# Cycle expansion in a one-dimensional harmonic trap: limits and scaling

**Problem.** $N\ge2$ identical, non-interacting particles of mass $m$, all in one spin state, are in canonical equilibrium at temperature $T$ in a strictly one-dimensional harmonic trap of angular frequency $\omega$. Derive the partition function $Z_N$, find its regimes with their leading corrections, and locate the crossovers. Evaluate the results for $N$ = 100 spin-polarised $^{40}$K atoms, which are fermions, with $m$ = 40 amu and $\omega/2\pi$ = 20 Hz.

**Conventions.** Write $\beta=1/k_BT$, with $\eta=+1$ for bosons and $\eta=-1$ for fermions. The one-particle Hamiltonian is $h$, and $z_k=Z_1(k\beta)=\mathrm{Tr}\,e^{-k\beta h}$. Set $Z_0=1$. Energies are measured from the trap minimum, and the heat capacity $C$ is taken at fixed $N$ and $\omega$.

## (a) Cycle expansion and recursion

Projecting onto symmetric or antisymmetric states gives

$$Z_N=\frac1{N!}\sum_P\eta^{P}\,\mathrm{Tr}\left(P\,e^{-\beta H}\right),$$

where the trace runs over the unsymmetrised product space and $\eta^P$ is 1 for even and $\eta$ for odd permutations $P$. Since $H$ is a sum of one-particle terms, the trace factorises over the cycles of $P$. A cycle of length $k$ chains $k$ factors $e^{-\beta h}$ into $z_k$ and carries the sign $\eta^{k-1}$. There are $N!/\prod_k k^{m_k}m_k!$ permutations with $m_k$ cycles of length $k$, so

$$Z_N=\sum_{\{m_k\}:\ \sum_k km_k=N}\ \prod_k\frac{\eta^{(k-1)m_k}\,z_k^{m_k}}{k^{m_k}\,m_k!}.\tag{1}$$

Multiplying by $t^N$, with $|t|$ small enough for convergence, and summing over $N$ removes the constraint:

$$\Xi(t)=\sum_{N\ge0}Z_Nt^N=\exp\sum_{k\ge1}\frac{\eta^{k-1}z_kt^k}{k}.\tag{2}$$

Apply $t\,d/dt$ and compare coefficients of $t^N$:

$$Z_N=\frac1N\sum_{k=1}^N\eta^{k-1}z_k\,Z_{N-k}.\tag{3}$$

## (b) Dimensional analysis and closed form

The four quantities $m,\omega,\hbar,\beta$ span three independent dimensions and therefore form one dimensionless group, $x=\beta\hbar\omega$. Thus $Z_N$ is a function of $N$ and $x$. The mass sets the length $a=\sqrt{\hbar/m\omega}$ and drops out of $Z_N$. Define

$$q=e^{-x},\qquad T_\omega=\frac{\hbar\omega}{k_B},\qquad T_F=NT_\omega,\qquad \theta=\frac{T}{T_F}=\frac1{Nx}.$$

The levels $\hbar\omega(n+\tfrac12)$ give $z_k=\sum_{n\ge0}q^{k(n+1/2)}=1/[2\sinh(kx/2)]$. Summing over $k$ first in (2) yields

$$\Xi(t)=\prod_{n\ge0}\left(1-\eta\,t\,q^{n+1/2}\right)^{-\eta}.$$

Replacing $t$ by $qt$ removes the factor $n=0$, so $\Xi(qt)=(1-\eta tq^{1/2})^{\eta}\,\Xi(t)$. Comparing coefficients gives $(1-q^N)Z_N=q^{1/2}Z_{N-1}$ for bosons and $(1-q^N)Z_N=q^{N-1/2}Z_{N-1}$ for fermions. Iteration gives

$$Z_N=q^{E_0}\prod_{j=1}^N\frac1{1-q^j},\qquad E_0=\begin{cases}N/2,&\eta=+1,\\ N^2/2,&\eta=-1,\end{cases}\tag{4}$$

where $E_0\hbar\omega$ is the ground-state energy. With $1-q^j=2e^{-jx/2}\sinh(jx/2)$,

$$\ln Z_N=\eta\,\frac{N(N-1)}4\,x-\sum_{j=1}^N\ln\left(2\sinh\frac{jx}2\right).\tag{5}$$

The statistics enters through a term linear in $x$. Hence $C=k_Bx^2\,\partial_x^2\ln Z_N$ is the same for bosons and fermions:

$$\frac C{k_B}=\sum_{j=1}^Nc(jx),\qquad c(y)=\frac{(y/2)^2}{\sinh^2(y/2)}=y^2\sum_{n\ge1}ne^{-ny}.\tag{6}$$

The smallest and largest arguments, $x$ and $Nx$, separate three regimes.

## (c) Classical regime, $Nx\ll1$

Insert $\ln[2\sinh(y/2)]=\ln y+y^2/24+O(y^4)$ into (5) and subtract the logarithm of the Boltzmann value $z_1^N/N!$:

$$\ln\frac{N!\,Z_N}{z_1^N}=\eta\,\frac{N(N-1)}4\,x-\frac{N(N-1)(2N+5)}{144}\,x^2+O(N^5x^4).\tag{7}$$

The first term is the contribution of single pair exchanges in (1): there are $N(N-1)/2$ of them, each with relative weight $\eta z_2/z_1^2=\eta\tanh(x/2)\simeq\eta x/2$. The same expansion of (5) gives the energy $U=-\partial_\beta\ln Z_N$ and the heat capacity:

$$\frac U{Nk_BT}=1-\eta\,\frac{N-1}4\,x+\frac{(N+1)(2N+1)}{72}\,x^2+O(N^4x^4),\tag{8}$$

$$\frac C{Nk_B}=1-\frac{(N+1)(2N+1)}{72}\,x^2+O(N^4x^4).\tag{9}$$

Exchange raises the fermion energy at first order in $1/\theta$, whereas $C$ changes at second order.

## (d) Degenerate regime, $x\ll1\ll Nx$

Extend the sum (6) to infinity and subtract the tail. The function $c$ is even, $c(0)=1$, and $\int_0^\infty c\,dy=\sum_n2/n^2=\pi^2/3$. Poisson summation then gives

$$\sum_{j\ge1}c(jx)=\frac{\pi^2}{3x}-\frac12+O\!\left(x^{-2}e^{-4\pi^2/x}\right).$$

The remainder comes from the Fourier transform of $c$ at wave number $2\pi/x$, whose decay is fixed by the double poles at $y=\pm2\pi i$.

In the tail $j>N$, use $c(y)\simeq y^2e^{-y}$ and replace the sum by an integral from $Y=(N+\tfrac12)x$, following the midpoint rule:

$$\frac C{k_B}\simeq\frac{\pi^2}{3x}-\frac12-\frac{Y^2+2Y+2}{x}\,e^{-Y}.\tag{10}$$

These two steps leave relative errors of order $e^{-Y}$ and $x^2$ in the last term. The leading term is linear in $T$ and independent of $N$. The constant $-\tfrac12$ is the end-point term $-c(0)/2$ of the sum (6), and the particle number enters through the exponentially small tail.

## (e) Frozen regime, $x\gg1$

Expand (6) in powers of $q$. The term $j=1$ contributes $x^2(q+2q^2+\dots)$ and the term $j=2$ contributes $4x^2q^2+\dots$, so

$$\frac C{k_B}=x^2\left[q+6q^2+O(q^3)\right].\tag{11}$$

The heat capacity is activated, with the gap $\hbar\omega$, for every $N\ge2$.

## (f) Large $N$ at fixed $\theta$

For $N\to\infty$ with $N\omega$ and $T$ fixed, the Euler–Maclaurin formula turns (6) into

$$\frac C{Nk_B}=\theta\int_0^{1/\theta}c(y)\,dy+\frac{c(1/\theta)-1}{2N}+O(N^{-2}).\tag{12}$$

The first term is the scaling function. It tends to $\pi^2\theta/3$ for $\theta\ll1$ and to $1-1/(36\theta^2)$ for $\theta\gg1$. The $1/N$ correction is negative, because $c(y)<1$ for $y>0$.

The same variable governs the fermion chemical potential, defined as $\mu=-k_BT\ln(Z_N/Z_{N-1})$. From (4),

$$\mu=\left(N-\tfrac12\right)\hbar\omega+k_BT\ln\left(1-e^{-1/\theta}\right).$$

For $\theta\ll1$ it lies below the highest level occupied in the ground state by $k_BTe^{-1/\theta}$, to leading order. For $\theta\gg1$ it becomes $-k_BT\ln\theta+\tfrac12(N-1)\hbar\omega+O(k_BT/\theta^2)$.

## (g) Crossovers

**Frozen to degenerate.** Define this crossover by equating the exponentials $e^{-x}$ and $e^{-4\pi^2/x}$ that control the two expansions. Then $x=2\pi$ and $T_{\rm low}=T_\omega/2\pi$.

**Degenerate to classical.** The asymptotes $\pi^2\theta/3$ and 1 of the scaling function meet at $T_{\rm up}=3T_F/\pi^2$. The degenerate window spans the ratio $T_{\rm up}/T_{\rm low}=6N/\pi$.

**Cancellation among cycles.** The absolute values of the fermionic terms in (1) add up to the bosonic partition function. By (4), the weighted mean sign of a permutation is therefore

$$\frac{Z_N^{\rm F}}{Z_N^{\rm B}}=e^{-N(N-1)x/2}=e^{-T_s/T},\qquad T_s=\frac{N-1}2\,T_F.\tag{13}$$

By (7), $Z_N$ itself approaches its Boltzmann value for $T\gg T_s$, while $\ln Z_N$ per particle does so already for $T\gg T_F$.

All three crossover temperatures are proportional to $\omega$. At large $N$ they scale as $N^0$, $N$ and $N^2$.

The heat capacity $C/k_B$ from (6), the same for bosons and fermions, is plotted against $T$ for $N$ = 100 and $\omega/2\pi$ = 20 Hz, together with the leading term of (12) and the linear law $\pi^2/3x$. The exact curve is activated around $T_{\rm low}$, approaches the linear law inside the degenerate window, and bends over near $T_{\rm up}$ towards the classical value $N$. The scaling function describes this upper crossover but misses the freezing, which comes from the discreteness of the levels.

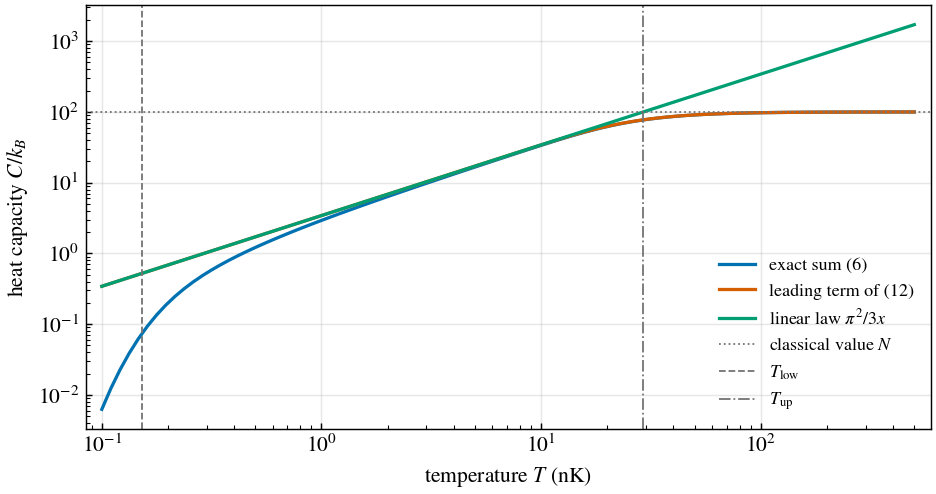

## (h) Numbers for the potassium atoms

The oscillator length is $a$ = 3.55 μm, and the temperature scales are $T_\omega$ = 0.960 nK and $T_F$ = 96.0 nK. The crossovers lie at $T_{\rm low}$ = 0.153 nK, $T_{\rm up}$ = 29.2 nK and $T_s$ = 4.75 μK.

| $T$ (nK) | $x$ | $\theta$ | $C/k_B$ from (6) | Limiting form | Equation |
|---|---|---|---|---|---|
| 0.1 | 9.60 | 0.00104 | 0.0062519 | 0.0062519 | (11) |
| 2 | 0.480 | 0.0208 | 6.3550 | 6.3550 | (10) |
| 15 | 0.0640 | 0.156 | 49.495 | 49.497 | (10) |
| 30 | 0.0320 | 0.313 | 78.044 | 78.045 | (12) |
| 300 | 0.00320 | 3.13 | 99.712 | 99.711 | (9) |

The largest relative difference between the two heat-capacity columns is 3.7 × 10⁻⁵.

At 300 nK, the exchange term of (8) raises the energy by 7.92 % of $Nk_BT$, while (9) lowers the heat capacity by 0.289 % of $Nk_B$.

At $T=T_F$, the mean sign (13) is $e^{-(N-1)/2}$ = 3.2 × 10⁻²². The alternating sum (1) is then smaller than the sum of the absolute values of its terms by 21.5 powers of ten.